# Trapped gas and the smallest pore: one pore, one coordinate

An isolated spherical pore closes at radius $r_0$ with gas at pressure $p_0$ inside. If the gas is ideal and insoluble, the temperature is constant and the external pressure is zero, the pore stops shrinking when the fraction

$$q=\left(\frac{p_0r_0}{2\gamma}\right)^{3/2},\qquad p_0r_0<2\gamma,$$

of its volume at closure is left. Here $\gamma$ is the surface free energy per area. A single pore with its radius as the one coordinate gives this result in closed form.

## The model

The pore sits in a sintered metal die attach layer. The premises are:

- The pore stays spherical, and $\gamma$ is isotropic and constant.
- The number of gas molecules in the pore is fixed. The pressure $p_0$ is taken at the bonding temperature, which is held constant.
- The solid is incompressible. Volume lost by the pore is lost by the layer through its thickness, at fixed footprint. Energy changes of the side faces and of grain boundaries are left out.
- Matter moves so that the free energy falls.

At radius $r$ the gas pressure is $p=p_0r_0^3/r^3$. Compressing the gas from $r_0$ to $r$ takes the work

$$\int_r^{r_0}\frac{p_0r_0^3}{s^3}\,4\pi s^2\,ds=4\pi p_0r_0^3\ln\frac{r_0}{r}.$$

With an external pressure $p_e$ on the layer, the free energy is, up to a constant,

$$\Phi(r)=4\pi\gamma r^2+4\pi p_0r_0^3\ln\frac{r_0}{r}+\frac{4\pi}{3}p_er^3 .$$

Its slope is the pressure balance times the pore area:

$$\frac{d\Phi}{dr}=4\pi r^2\left(\frac{2\gamma}{r}+p_e-\frac{p_0r_0^3}{r^3}\right).$$

Surface energy and external pressure drive the pore inwards, and the gas pushes back.

## Closed solution without external pressure

Let the chamber be evacuated after closure, so that $p_e=0$. Define

$$x=\frac{r}{r_0},\qquad \beta=\frac{p_0r_0}{2\gamma}.$$

Division of $\Phi$ by $4\pi\gamma r_0^2$ gives

$$f(x)=x^2-2\beta\ln x,\qquad f'(x)=\frac{2}{x}\,(x^2-\beta),\qquad f''(x)=2+\frac{2\beta}{x^2}.$$

Since $f''>0$ for every $x>0$, the one stationary point is the minimum:

$$x_f=\sqrt\beta,\qquad r_f=r_0\sqrt\beta,\qquad q=x_f^3=\beta^{3/2}.$$

To connect the minimum with the motion, take $\dot x=-M(x)f'(x)$ with a positive, continuous mobility $M$. At closure $f'(1)=2(1-\beta)$.

- For $\beta<1$ the pore shrinks and approaches $\sqrt\beta$ without crossing it.
- For $\beta=1$ it keeps its size.
- For $\beta>1$ it grows.

This is the origin of the condition $p_0r_0<2\gamma$. The mobility sets the time taken, but it does not enter $q$.

The exponent has a simple reading. Gas pressure rises as $r^{-3}$ and capillary pressure as $r^{-1}$. Their ratio therefore grows as $r^{-2}$, which fixes $r_f^2$, and the volume follows as the power $3/2$.

## Numbers

The pore closes in nitrogen at 101.325 kPa (1 atm) with a radius of 1000 nm. The surface energy is an assumed 1 J/m², so the results belong to this model metal and are not measured properties of silver.

| Quantity | Value |
|---|---|
| Capillary pressure at closure, $2\gamma/r_0$ | 2 MPa |
| Ratio $\beta$ | 0.0507 |
| Final radius $r_f$ | 225 nm |
| Final gas pressure $p_0/q$ | 8.89 MPa |
| Remaining volume fraction $q$ | 1.14 % |

The final gas pressure equals $2\gamma/r_f$, as the pressure balance demands.

The fraction $q$ compares the pore with itself at closure; it is not the porosity of the layer. Let equal pores fill a fraction $\phi_0$ of the layer at closure. The solid volume is conserved, so the final porosity is

$$\phi_f=\frac{\phi_0q}{1-\phi_0+\phi_0q}.$$

For an assumed $\phi_0$ of 8 % this gives 0.0991 %.

## If the nitrogen stays in the chamber

Now let the chamber stay at $p_e=p_0$. The balance becomes

$$x^2+\beta x^3=\beta .$$

The left side increases with $x$ and exceeds $\beta$ at $x=1$, so there is one positive root and it lies below 1. With $y=1/x$ the equation reads $y^3-y/\beta-1=0$. For $\beta^3\le 4/27$, which holds here, its positive root is

$$y=\frac{2}{\sqrt{3\beta}}\cos\left[\frac13\arccos\left(\frac{3\sqrt3}{2}\beta^{3/2}\right)\right].$$

The remaining fraction is $q_a=y^{-3}$, or 1.12 %. It is lower than the zero-pressure value by 1.7 % of that value.

A bound follows without solving the cubic. Writing it as $x^2(1+\beta x)=\beta$ with $0<x<1$ gives

$$\left(\frac{\beta}{1+\beta}\right)^{3/2}<q_a<\beta^{3/2}.$$

A small $\beta$ therefore justifies dropping the external pressure when it equals the closure pressure.

An evacuated chamber leaves the pore a larger fraction of its volume than a chamber still at $p_0$, and the gap widens as the closure radius grows. Both fractions are plotted against $r_0$, with $p_0$ fixed at 101.325 kPa and $\gamma$ at 1 J/m². At the 1000 nm of the pore in the table the two curves nearly coincide.

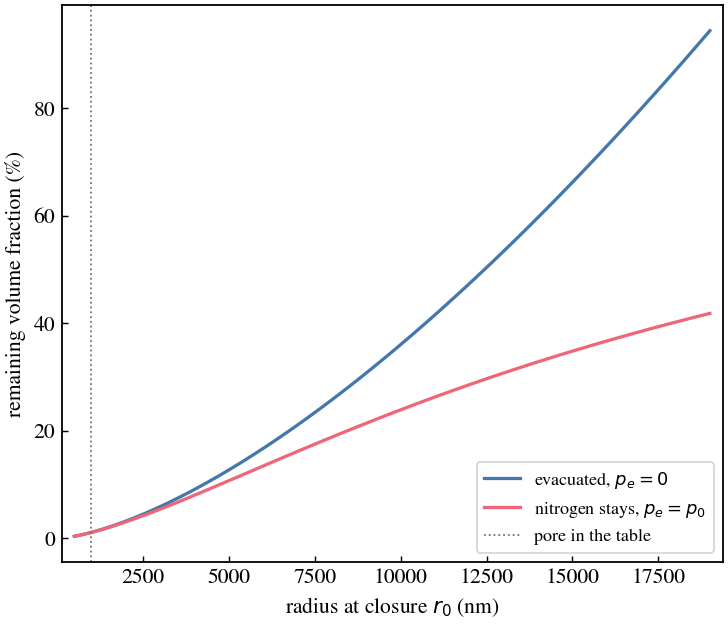

## From one pore to many

Take several isolated pores with closure radii $r_i$, all closed at $p_0$, and again $p_e=0$. They exchange no gas and do not merge. The free energy is then a sum of one-pore terms, and each pore reaches its own minimum:

$$q_i=\left(\frac{p_0r_i}{2\gamma}\right)^{3/2}.$$

The remaining fraction of the total pore volume is the volume-weighted mean

$$Q=\frac{\sum_i r_i^3q_i}{\sum_i r_i^3}=\left(\frac{p_0}{2\gamma}\right)^{3/2}\frac{\sum_i r_i^{9/2}}{\sum_i r_i^3}.$$

For equal radii the sums reduce to $r_0^{3/2}$, and $Q=q$. The one-pore model thus reproduces the general statement for any number of equal pores.

For two pores with radii $r_0$ and $r_0/2$,

$$Q=q\,\frac{1+2^{-9/2}}{1+2^{-3}},$$

which is 1.06 % for the numbers above. This is below the 1.14 % of the larger pore alone, because the smaller pore keeps a smaller fraction of its volume.

## Using the result

At fixed $\gamma$, $q$ scales as $(p_0r_0)^{3/2}$. Closing the same pore at one tenth of the gas pressure divides $q$ by $10^{3/2}$, or 31.6. Closing it at half the radius and the same pressure divides $q$ by $2^{3/2}$, or 2.83.